\section*{Singlet--triplet splittings of a $\pi^2$ configuration: a model of SO}

\subsection*{Problem}

Model SO as two electrons in a degenerate antibonding $\pi$ pair outside a closed-shell core. Premises:
\begin{enumerate}
\item The nuclei are fixed on the $z$ axis, a distance $d$ apart. The Hamiltonian is nonrelativistic and spin-free.
\item The core is frozen and axially symmetric, and no other configuration is mixed in. All states use the same real orthonormal orbitals $\psi_x=f(\rho,z)\cos\varphi$ and $\psi_y=f(\rho,z)\sin\varphi$, in cylindrical coordinates.
\item For $\mu=x,y$, $\psi_\mu=c_{\rm S}\,p_{{\rm S}\mu}+c_{\rm O}\,p_{{\rm O}\mu}$. The coefficients form the upper eigenvector of the H\"uckel matrix with diagonal elements $\alpha_{\rm S},\alpha_{\rm O}$ and off-diagonal element $\beta$. Products of orbitals on different atoms are set to zero in the normalisation and in the repulsion integrals.
\item The atomic orbitals are Slater functions with $n_{\rm S}=3$ and $n_{\rm O}=2$. In spherical coordinates about atom $A$,
\begin{equation}
p_{Ax}=\sqrt{\frac{3}{4\pi}}\,R_A(r)\sin\theta\cos\varphi,\qquad
r^2R_A^2=\frac{(2\zeta_A)^{2n_A+1}}{(2n_A)!}\,r^{2n_A}e^{-2\zeta_Ar},
\end{equation}
and $p_{Ay}$ has $\sin\varphi$ in place of $\cos\varphi$.
\end{enumerate}
The following parameters are assumed, so the numerical results are those of the model.
\begin{center}
\begin{tabular}{ll}
\hline
bond length $d$ & 1.5 \AA \\
sulfur exponent $\zeta_{\rm S}$ & 3.4 \AA$^{-1}$ \\
oxygen exponent $\zeta_{\rm O}$ & 4.2 \AA$^{-1}$ \\
$\delta=\alpha_{\rm S}-\alpha_{\rm O}$ & 2.0 eV \\
resonance integral $\beta$ & $-2.5$ eV \\
\hline
\end{tabular}
\end{center}
Constants: $C=e^2/4\pi\varepsilon_0=14.40$ eV\,\AA\ and $hc=1240$ eV\,nm. Repulsion integrals are written
\begin{equation}
(\mu\nu|\lambda\tau)=C\iint\frac{\psi_\mu(1)\psi_\nu(1)\,\psi_\lambda(2)\psi_\tau(2)}{r_{12}}\,d^3r_1\,d^3r_2 ,
\end{equation}
with $J_{xx}=(xx|xx)$, $J_{xy}=(xx|yy)$ and the exchange integral $X=(xy|xy)$.

(a) Show that $J_{xx}-J_{xy}=2X$ and $X>0$.

(b) Find the terms of $\pi^2$ and their energies.

(c) Calculate $X$ and the two singlet excitation energies.

(d) With $d$ and the exponents fixed, find the sulfur weight $c_{\rm S}^2$ that minimises the singlet--triplet gap.

\subsection*{Solution}

\paragraph{(a) Axial symmetry.}
Rotating both electrons about $z$ leaves $r_{12}$, and hence each integral, unchanged. A rotation by $\pi/2$ gives $J_{yy}=J_{xx}$. A rotation by $\pi/4$ gives
\begin{equation}
\psi_x'=\frac{\psi_x+\psi_y}{\sqrt2},\qquad
\psi_y'=\frac{\psi_y-\psi_x}{\sqrt2},\qquad
\psi_x'\psi_y'=\tfrac12\left(\psi_y^2-\psi_x^2\right).
\end{equation}
Evaluate $X$ with the rotated pair: $X=\tfrac14(J_{xx}+J_{yy}-2J_{xy})$. Hence
\begin{equation}\label{eq:sym}
J_{xx}-J_{xy}=2X .
\end{equation}
$X$ is the Coulomb integral of the product density $P=\psi_x\psi_y$ with itself. Define $\tilde P(\mathbf k)=\int P\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The transform of $1/r$ is $4\pi/k^2$, so
\begin{equation}\label{eq:four}
X=\frac{C}{2\pi^2}\int\frac{|\tilde P(\mathbf k)|^2}{k^2}\,d^3k>0 .
\end{equation}

\paragraph{(b) Terms.}
Two electrons in four spin orbitals give $\binom42=6$ states. The one-electron operator, core field included, is a multiple of the unit matrix on the degenerate pair. Its contribution and the core energy are therefore common to all six states; take their sum as the zero of energy.

Use the products $|\mu\nu\rangle=\psi_\mu(1)\psi_\nu(2)$. The repulsion $V=C/r_{12}$ has elements $\langle\mu\nu|V|\lambda\tau\rangle=(\mu\lambda|\nu\tau)$. Integrals with an odd number of $y$ indices change sign under the reflection $\varphi\to-\varphi$ and vanish. In the order $xx,xy,yx,yy$,
\begin{equation}
V=\begin{pmatrix}
J_{xx}&0&0&X\\
0&J_{xy}&X&0\\
0&X&J_{xy}&0\\
X&0&0&J_{xx}
\end{pmatrix}.
\end{equation}
Each $2\times2$ block has the sum and the difference of its basis functions as eigenvectors:
\begin{center}
\begin{tabular}{llll}
\hline
spatial function & angular factor & eigenvalue & term \\
\hline
$(|xy\rangle-|yx\rangle)/\sqrt2$ & $\sin(\varphi_2-\varphi_1)$ & $J_{xy}-X$ & ${}^3\Sigma^-$ \\
$(|xy\rangle+|yx\rangle)/\sqrt2$ & $\sin(\varphi_1+\varphi_2)$ & $J_{xy}+X$ & ${}^1\Delta$ \\
$(|xx\rangle-|yy\rangle)/\sqrt2$ & $\cos(\varphi_1+\varphi_2)$ & $J_{xx}-X$ & ${}^1\Delta$ \\
$(|xx\rangle+|yy\rangle)/\sqrt2$ & $\cos(\varphi_1-\varphi_2)$ & $J_{xx}+X$ & ${}^1\Sigma^+$ \\
\hline
\end{tabular}
\end{center}
Spin: the first function is antisymmetric in the electrons, so the Pauli principle makes it a triplet. The other three are symmetric and are singlets. The count is $3+2+1=6$.

Axial angular momentum, of magnitude $\Lambda\hbar$: functions of $\varphi_1-\varphi_2$ are invariant under rotation, so $\Lambda=0$, and their sign under $\varphi\to-\varphi$ gives the superscript. The other two combine $e^{\pm i(\varphi_1+\varphi_2)}$, so $\Lambda=2$.

Eliminate $J_{xx}$ with Eq.~\eqref{eq:sym}. The two $\Delta$ eigenvalues coincide, and
\begin{equation}\label{eq:terms}
E({}^3\Sigma^-)=J_{xy}-X,\qquad
E({}^1\Delta)=J_{xy}+X,\qquad
E({}^1\Sigma^+)=J_{xy}+3X .
\end{equation}
Since $X>0$, the triplet lies lowest. The three terms are equally spaced by $2X$, and
\begin{equation}\label{eq:ratio}
\frac{E({}^1\Sigma^+)-E({}^3\Sigma^-)}{E({}^1\Delta)-E({}^3\Sigma^-)}=\frac{4X}{2X}=2 .
\end{equation}
Equations \eqref{eq:terms} and \eqref{eq:ratio} rest on premises 1 and 2 and hold for any $f$.

\paragraph{(c) The exchange integral.}
\emph{Weights.} The upper H\"uckel root is $\tfrac12(\alpha_{\rm S}+\alpha_{\rm O}+W)$, with $W=\sqrt{\delta^2+4\beta^2}=5.39$ eV. The first secular equation gives $c_{\rm O}/c_{\rm S}=(W-\delta)/2\beta$, whose square is $(W-\delta)/(W+\delta)$. With $c_{\rm S}^2+c_{\rm O}^2=1$,
\begin{equation}
w\equiv c_{\rm S}^2=\frac12\left(1+\frac{\delta}{W}\right)=0.686,\qquad c_{\rm O}^2=1-w=0.314.
\end{equation}
By premise 3, $P=wP_{\rm S}+(1-w)P_{\rm O}$, where $P_A=p_{Ax}p_{Ay}$. Let $X_{AB}$ be the Coulomb integral between $P_A$ and $P_B$. Then
\begin{equation}\label{eq:Kw}
X=w^2X_{\rm SS}+(1-w)^2X_{\rm OO}+2w(1-w)X_{\rm SO}.
\end{equation}

\emph{Transforms.} The angular factor of $P_A$ is a spherical harmonic with $l=2$, so one term of the plane-wave expansion survives. For an atom at $z_A$,
\begin{equation}
\tilde P_A=-3g_A(k)\sin^2\theta_k\cos\varphi_k\sin\varphi_k\,e^{-ik_zz_A},\qquad
g_A(k)=\int_0^\infty r^2R_A^2\,j_2(kr)\,dr ,
\end{equation}
where $j_2$ is the spherical Bessel function. For oxygen use the Laplace transform
\begin{equation}
\int_0^\infty r^4e^{-ar}j_2(kr)\,dr=\frac{48ak^2}{(a^2+k^2)^4},
\end{equation}
and for sulfur its second derivative in $a$. With $a=2\zeta_A$ and $q=k/2\zeta_A$ for each atom,
\begin{equation}
g_{\rm O}=\frac{2q^2}{(1+q^2)^4},\qquad
g_{\rm S}=\frac{8}{15}\,\frac{q^2(7-3q^2)}{(1+q^2)^6}.
\end{equation}
Insert the transforms in Eq.~\eqref{eq:four}. The azimuthal integral is $\pi/4$. With $u=\cos\theta_k$, the polar one is $\int_{-1}^1(1-u^2)^2e^{isu}\,du=16j_2(s)/s^2$. Thus
\begin{equation}\label{eq:KAB}
X_{AB}=\frac{18C}{\pi}\int_0^\infty g_A(k)\,g_B(k)\,\frac{j_2(s)}{s^2}\,dk,\qquad s=k|z_A-z_B| .
\end{equation}
The $g_A$ are dimensionless, so $X_{AB}$ has the unit of $C\,dk$, namely eV.

\emph{One-centre terms.} As $s\to0$, $j_2(s)/s^2\to\tfrac1{15}$, so
\begin{equation}
X_{AA}=\kappa_AC\zeta_A,\qquad \kappa_A=\frac{12}{5\pi}\int_0^\infty g_A^2\,dq .
\end{equation}
In terms of Euler's beta function, $\int_0^\infty q^{2m}(1+q^2)^{-p}\,dq=\tfrac12B(m+\tfrac12,\,p-m-\tfrac12)$. Therefore
\begin{align}
\kappa_{\rm O}&=\frac{24}{5\pi}\,B(\tfrac52,\tfrac{11}2)=0.02109,\\
\kappa_{\rm S}&=\frac{6}{5\pi}\left(\frac{8}{15}\right)^2\left[49B(\tfrac52,\tfrac{19}2)-42B(\tfrac72,\tfrac{17}2)+9B(\tfrac92,\tfrac{15}2)\right]=0.01635.
\end{align}
With the assumed exponents,
\begin{align}
X_{\rm OO}&=0.02109\times14.40\ \text{eV\,\AA}\times4.2\ \text{\AA}^{-1}=1.276\ \text{eV},\\
X_{\rm SS}&=0.01635\times14.40\ \text{eV\,\AA}\times3.4\ \text{\AA}^{-1}=0.801\ \text{eV}.
\end{align}

\emph{Two-centre term.} Put $k=s/d$ in Eq.~\eqref{eq:KAB}. Then $q=s/(2\zeta_Ad)$, with $2\zeta_{\rm S}d=10.2$ and $2\zeta_{\rm O}d=12.6$. Numerical quadrature gives
\begin{equation}
I=\int_0^\infty g_{\rm S}(s/d)\,g_{\rm O}(s/d)\,\frac{j_2(s)}{s^2}\,ds=0.00145,
\end{equation}
\begin{equation}
X_{\rm SO}=\frac{18C}{\pi d}\,I=55.0\ \text{eV}\times0.00145=0.0799\ \text{eV}.
\end{equation}

\emph{Result.} The three terms of Eq.~\eqref{eq:Kw}, in order, give
\begin{equation}
X=(0.376+0.126+0.034)\ \text{eV}=0.537\ \text{eV}.
\end{equation}
By Eq.~\eqref{eq:terms}, the excitation energies of the model are
\begin{align}
E({}^1\Delta)-E({}^3\Sigma^-)&=2X=1.07\ \text{eV},\\
E({}^1\Sigma^+)-E({}^3\Sigma^-)&=4X=2.15\ \text{eV}.
\end{align}
Division by $hc$ gives the wavenumbers 8660 cm$^{-1}$ and 1.73 × 10⁴ cm$^{-1}$.

\paragraph{(d) Dependence on polarity.}
Collect powers of $w$ in Eq.~\eqref{eq:Kw}:
\begin{equation}
X(w)=Qw^2-2(X_{\rm OO}-X_{\rm SO})\,w+X_{\rm OO},\qquad Q=X_{\rm SS}+X_{\rm OO}-2X_{\rm SO}.
\end{equation}
$Q$ is the Coulomb integral of $P_{\rm S}-P_{\rm O}$ with itself, so it is positive by the argument of Eq.~\eqref{eq:four}; here $Q=1.92$ eV. The stationary point is thus a minimum:
\begin{equation}
w_{\min}=\frac{X_{\rm OO}-X_{\rm SO}}{Q}=0.624,\qquad
2X_{\min}=\frac{2\,(X_{\rm SS}X_{\rm OO}-X_{\rm SO}^2)}{Q}=1.06\ \text{eV}.
\end{equation}
The minimum lies at $w>\tfrac12$ because $X_{\rm SS}<X_{\rm OO}$. Localising the pair raises the gap to $2X_{\rm SS}=1.60$ eV on sulfur or $2X_{\rm OO}=2.55$ eV on oxygen. Both excitation energies scale with $X(w)$, so their ratio stays $2:1$ for every $w$.

A shallow minimum at $w_{\min}=0.624$ is common to both singlet excitation energies, plotted against the sulfur weight at fixed $d=1.5$ \AA, $\zeta_{\rm S}=3.4$ \AA$^{-1}$ and $\zeta_{\rm O}=4.2$ \AA$^{-1}$. The parabolas rise higher at the oxygen end, $w=0$, than at the sulfur end, $w=1$. The H\"uckel weight $w=0.686$ lies close to the minimum, so the gap of part (c), 1.07 eV, barely exceeds the least value, 1.06 eV.

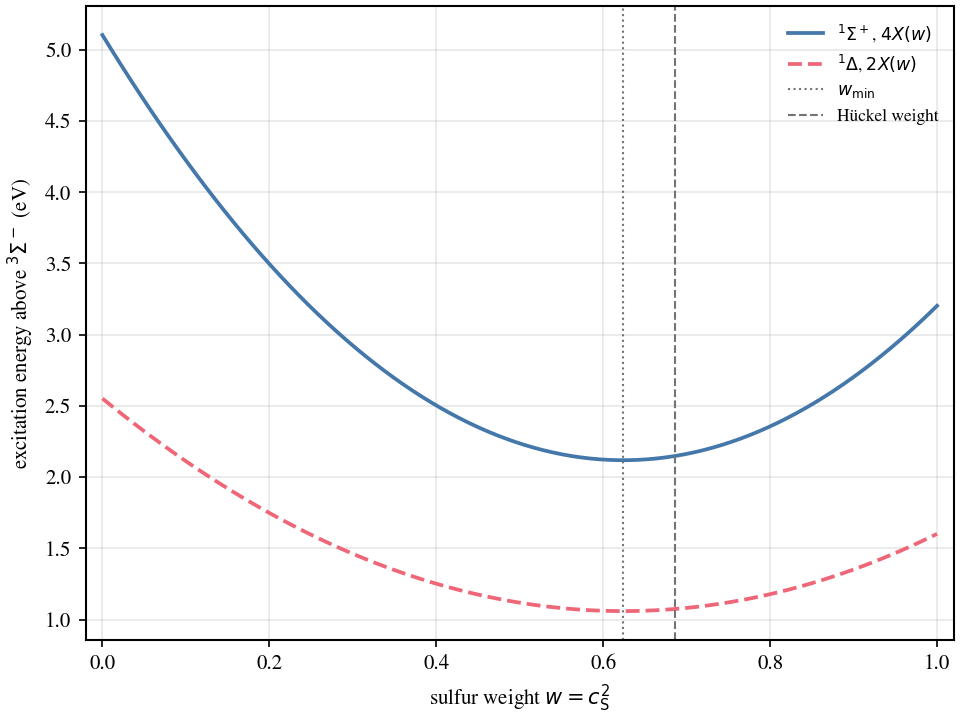

